\section*{Channel transit time in saturation with a power-law mobility}

I want the mean time an electron spends in the channel of a saturated thin-film transistor whose mobility follows a power of the local overdrive. With $m=g+2$, where $g$ is the mobility exponent, the result is
\begin{equation}
t=\frac{m^{2}}{m+1}\,\frac{L^{2}}{\mu_S\,(V_G-V_T)} .
\label{result}
\end{equation}
Here $L$ is the channel length, $V_G$ the gate voltage, $V_T$ the threshold voltage and $\mu_S$ the effective mobility at the source end. I derive it twice: first by integrating the charge along the channel, then by a scaling argument that leaves the channel profile unsolved.

\subsection*{Model and conventions}

The channel is n-type and runs from the source at $x=0$ to the drain at $x=L$. Voltages are measured from the source, so the channel potential satisfies $V(0)=0$. I write the local and the source overdrive as
\begin{equation}
u(x)=V_G-V_T-V(x),\qquad U=u(0)=V_G-V_T>0 .
\end{equation}
$W$ is the channel width and $C$ the gate capacitance per area. Charges are counted by magnitude, the current $I$ is positive when it enters the drain terminal, and the electron velocity $v$ is positive towards the drain. In the gradual-channel approximation the sheet charge is $Cu$.

The effective mobility follows
\begin{equation}
\mu(u)=\mu_S\left(\frac{u}{U}\right)^{g}=K u^{g},\qquad K=\mu_S U^{-g},\qquad g\ge 0 .
\label{mob}
\end{equation}
I take $K$ and $g$ as constants of the film. Then $\mu_S=KU^{g}$ changes with the gate voltage when $g>0$.

Transport is by drift. Electrons move towards higher potential, and $dV/dx=-du/dx$, so
\begin{equation}
v=-\mu(u)\,\frac{du}{dx},\qquad
I=WCu\,v=-WCK\,u^{m-1}\frac{du}{dx} .
\label{current}
\end{equation}
The exponent is $m-1$ because $u\,u^{g}=u^{g+1}$. In the steady state, with no leakage and no generation or loss of electrons, $I$ is the same at each $x$.

Saturation means $u(L)=0$, which is reached at the drain voltage $V_D=U$. For a larger $V_D$ I keep this boundary at $x=L$ and give the region that takes up the excess voltage neither length nor charge.

The transit time is the channel charge divided by the current. With $e$ the elementary charge, the channel holds $Q/e$ electrons and $I/e$ electrons enter per unit time. In a steady state the mean stay is the ratio of these two numbers:
\begin{equation}
t=\frac{Q}{I},\qquad Q=WC\int_0^L u\,dx .
\label{def}
\end{equation}
Since $I=WCuv$, the same quantity is also a travel time:
\begin{equation}
t=\int_0^L\frac{WCu}{I}\,dx=\int_0^L\frac{dx}{v} .
\label{travel}
\end{equation}
If part of the charge $Cu$ sits in traps that exchange electrons with the band, $v$ is the velocity averaged over free and trapped electrons. The time $t$ then includes the time spent in those traps.

\subsection*{Route A: integrate the charge along the channel}

I separate the variables in \eqref{current} and integrate from a point $x$ to the drain, where $u=0$:
\begin{equation}
I\,(L-x)=WCK\int_0^{u(x)} w^{m-1}\,dw=\frac{WCK}{m}\,u(x)^{m} .
\label{partial}
\end{equation}
At $x=0$ the overdrive is $U$. With $KU^{m}=\mu_S U^{2}$ this gives the saturation current
\begin{equation}
I=\frac{WCK U^{m}}{mL}=\frac{WC\mu_S U^{2}}{mL} .
\label{isat}
\end{equation}
Dividing \eqref{partial} by its own value at $x=0$ removes the current and leaves the profile
\begin{equation}
u(x)=U\left(1-\frac{x}{L}\right)^{1/m} .
\label{profile}
\end{equation}
I put this into the charge integral and use $s=x/L$:
\begin{equation}
Q=WCLU\int_0^1(1-s)^{1/m}ds=\frac{WCLU}{1+1/m}=\frac{m}{m+1}\,WCLU .
\label{charge}
\end{equation}
The ratio of \eqref{charge} to \eqref{isat} is
\begin{equation}
t=\frac{m}{m+1}\,WCLU\;\frac{mL}{WC\mu_S U^{2}}
=\frac{m^{2}}{m+1}\,\frac{L^{2}}{\mu_S U} ,
\end{equation}
which is \eqref{result}. The width and the gate capacitance cancel because both $Q$ and $I$ are proportional to $WC$.

The profile also tells me where the time is spent. By \eqref{travel} the time needed to reach $x$ is proportional to the integral of $u$ from the source to $x$. As a fraction of the whole transit time it is
\begin{equation}
\frac{t(x)}{t}=1-\left(1-\frac{x}{L}\right)^{(m+1)/m} .
\label{fraction}
\end{equation}

\subsection*{Route B: scale the channel and move a cut}

Now I start again from \eqref{current} and \eqref{travel} and use nothing from Route A. Let $y=L-x$ be the distance from the drain end. In this coordinate
\begin{equation}
I=WCK\,u^{m-1}\frac{du}{dy},\qquad v=K u^{m-2}\frac{du}{dy},\qquad u=0\ \text{at}\ y=0 .
\label{ycoord}
\end{equation}

\textbf{Step 1: scaling.} Consider a saturated channel of length $\ell$ with overdrive $a$ at its source. I assume that $a$ and $\ell$ fix one steady state, with current $J(a,\ell)$ and a finite transit time $T(a,\ell)$. From a solution $u(y)$ I build
\begin{equation}
\bar u(y)=\lambda\,u(y/\sigma),\qquad \lambda,\sigma>0 .
\end{equation}
It vanishes at $y=0$ and belongs to a channel of length $\sigma\ell$ with source overdrive $\lambda a$. Its slope is the old slope, taken at $y/\sigma$, times $\lambda/\sigma$. By \eqref{ycoord} the current is therefore multiplied by $\lambda^{m}/\sigma$, so it is again constant along the channel, and $\bar u$ is a solution. The velocity at corresponding points is multiplied by $\lambda^{m-1}/\sigma$. The path is longer by the factor $\sigma$, so the transit time is multiplied by $\sigma^{2}\lambda^{-(m-1)}$.

Every pair $(a,\ell)$ can be reached from one reference channel by a choice of $\lambda$ and $\sigma$. Hence
\begin{equation}
J(a,\ell)=\kappa\,\frac{a^{m}}{\ell},\qquad
T(a,\ell)=\theta\,\frac{\ell^{2}}{a^{m-1}} ,
\label{scaling}
\end{equation}
where $\kappa$ and $\theta$ depend on neither $a$ nor $\ell$. Scaling alone leaves both constants open.

\textbf{Step 2: the cut.} In the real channel I place a cut at distance $\ell$ from the drain end and call the overdrive there $a(\ell)$. The part between cut and drain obeys the same equation, has $u=0$ at its drain end and carries the same current $I$. It is thus itself a saturated channel of length $\ell$ with source overdrive $a(\ell)$, and $J(a(\ell),\ell)=I$ for each position of the cut. Differentiating the logarithm of the first relation in \eqref{scaling} at fixed current gives
\begin{equation}
0=m\,\frac{da}{a}-\frac{d\ell}{\ell}
\quad\Longrightarrow\quad
\frac{da}{d\ell}=\frac{a}{m\ell} .
\label{slope}
\end{equation}
This derivative is the magnitude of the lateral field at the cut. The electron velocity there is
\begin{equation}
v=K a^{m-2}\frac{da}{d\ell}=\frac{K a^{m-1}}{m\ell} .
\label{vcut}
\end{equation}

\textbf{Step 3: two expressions for one increment.} I move the cut towards the source by $d\ell$. The transit time from cut to drain grows by the time needed to cross the added slice:
\begin{equation}
dT=\frac{d\ell}{v}=\frac{m\ell}{K a^{m-1}}\,d\ell .
\label{slice}
\end{equation}
The second relation in \eqref{scaling}, combined with \eqref{slope}, gives the same increment as
\begin{equation}
\frac{dT}{T}=2\,\frac{d\ell}{\ell}-(m-1)\frac{da}{a}
=\left(2-\frac{m-1}{m}\right)\frac{d\ell}{\ell}
=\frac{m+1}{m}\,\frac{d\ell}{\ell} .
\label{logt}
\end{equation}
Equating \eqref{slice} and \eqref{logt} fixes the time:
\begin{equation}
T=\frac{m}{m+1}\,\frac{\ell}{v}=\frac{m^{2}}{m+1}\,\frac{\ell^{2}}{K a^{m-1}} .
\end{equation}
Finally I shift the cut to the source, where $\ell=L$ and $a=U$. There $KU^{m-1}=\mu_S U^{-g}U^{g+1}=\mu_S U$, and \eqref{result} follows again.

The open constant in the current comes out as well. Inserting \eqref{vcut} into $I=WCav$ gives $\kappa=WCK/m$, in agreement with \eqref{isat}.

\subsection*{What each route assumes}

Both routes share these premises:
\begin{itemize}
\item $W$, $C$, $V_T$, $K$ and $g$ are uniform along the channel, and the sheet charge follows the local potential as $Cu$.
\item The current is carried by drift, and it is steady and conserved.
\item The source contact drops no voltage, so $u(0)=V_G-V_T$.
\item The channel is saturated with $u(L)=0$, and the region beyond this point adds neither length nor charge.
\item The power law \eqref{mob} holds from $u=U$ down to $u=0$.
\end{itemize}

Route A adds the requirement that the integrals over $u$ converge, which they do for $g\ge0$. It needs the power law merely to evaluate those integrals. For a general positive mobility $\mu(u)$, the relation $I\,dx=-WC\mu u\,du$ gives
\begin{equation}
IL=WC\int_0^U u\,\mu\,du,\qquad
Q=\frac{(WC)^{2}}{I}\int_0^U u^{2}\mu\,du ,
\end{equation}
and therefore, wherever these integrals are finite,
\begin{equation}
t=L^{2}\,\frac{\int_0^U u^{2}\mu(u)\,du}{\left[\int_0^U u\,\mu(u)\,du\right]^{2}} .
\label{general}
\end{equation}
With $\mu=Ku^{g}$ the numerator is $KU^{m+1}/(m+1)$ and the integral in the denominator is $KU^{m}/m$, which returns \eqref{result}.

Route B uses the power law at its first step. Without it, multiplying $u$ by $\lambda$ would not in general multiply the current by one common factor along the channel. It also takes as premises that each pair $(a,\ell)$ has one steady state and that its transit time is finite. In exchange it needs neither the profile \eqref{profile} nor the charge integral \eqref{charge}.

\subsection*{Consequences and numbers}

For constant mobility, $g=0$ and $m=2$, so
\begin{equation}
t_0=\frac{4}{3}\,\frac{L^{2}}{\mu\,(V_G-V_T)} .
\end{equation}
At fixed $L$, $U$ and $\mu_S$ the transit time increases with $m$, because
\begin{equation}
\frac{d}{dm}\,\frac{m^{2}}{m+1}=\frac{m(m+2)}{(m+1)^{2}}>0 .
\end{equation}
A mobility that falls towards the drain thus lengthens the transit relative to a channel that keeps the source value $\mu_S$ throughout.

The dependence on gate voltage is steeper than the factor $1/U$ in \eqref{result} suggests when $g>0$, since $\mu_S$ also changes. At fixed $K$,
\begin{equation}
t=\frac{m^{2}}{m+1}\,\frac{L^{2}}{K\,U^{g+1}} .
\end{equation}

The transit time also sets a frequency. In saturation \eqref{isat} and \eqref{charge} give $I\propto U^{m}$ and $Q\propto U$. The transconductance is then $G_m=dI/dV_G=mI/U$ and the channel part of the gate capacitance is $C_G=dQ/dV_G=Q/U$. Their ratio is
\begin{equation}
\frac{G_m}{C_G}=\frac{mI}{Q}=\frac{m}{t} .
\end{equation}
I leave out overlap capacitances and extrapolate the quasi-static current gain $G_m/(2\pi f C_G)$ to one. This defines the frequency $f_T=m/(2\pi t)$.

For the numbers I take a model IGZO transistor with $L=$ 3 $\mu$m, $\mu_S=$ 10 cm$^2$/(V\,s) and $g=$ 0.3, and I add an assumed overdrive $U=$ 5 V. These are results of the model, with the stated mobility taken as the source value at this overdrive.
\begin{itemize}
\item The exponent is $m=$ 2.3 and the prefactor $m^{2}/(m+1)$ is 1.60.
\item The transit time is $t=$ 2.89 ns. A constant mobility equal to $\mu_S$ gives $t_0=$ 2.40 ns, so the ratio $t/t_0$ is 1.20.
\item By \eqref{fraction} the first half of the channel takes 63.0 percent of the transit time.
\item Doubling the overdrive at fixed $K$ divides the transit time by 2.46.
\item The extrapolated frequency is $f_T=$ 127 MHz.
\end{itemize}

Compared with a constant mobility, the power-law mobility gives a longer transit time at low overdrive and a shorter one above about 9.2 V. The figure shows both times against $U$ for $L=$ 3 $\mu$m, with $g=$ 0.3 and $K$ held fixed in the power law; the two source mobilities are equal, at 10 cm$^2$/(V\,s), where $U=$ 5 V. The power-law line is the steeper one because its source mobility rises with the overdrive.

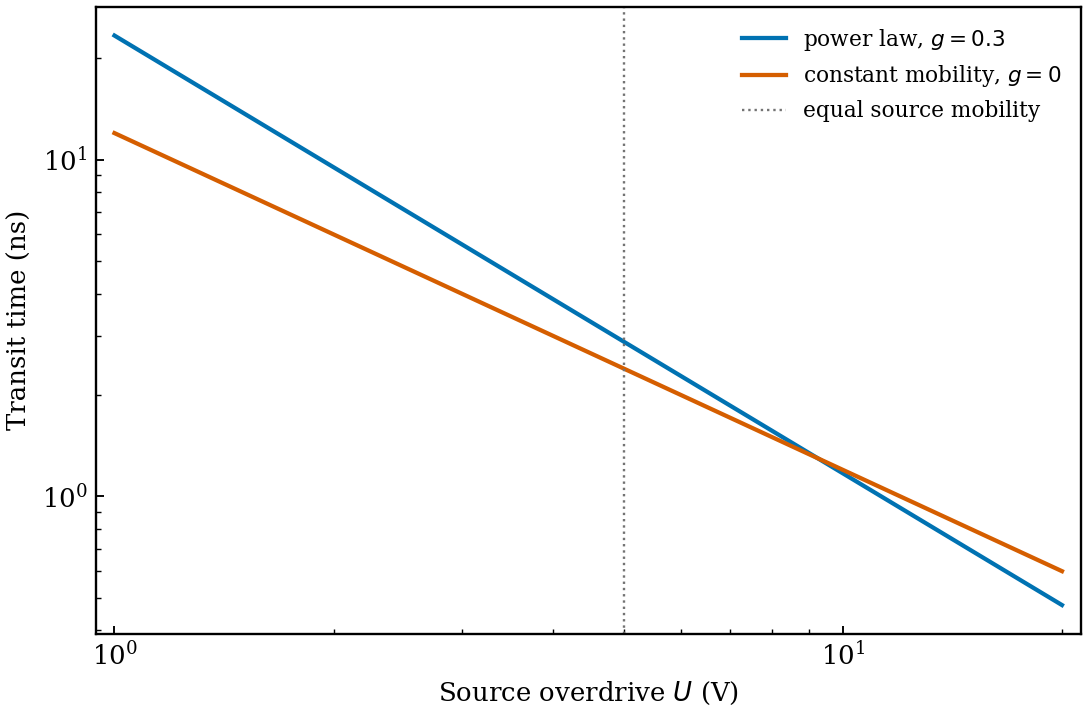

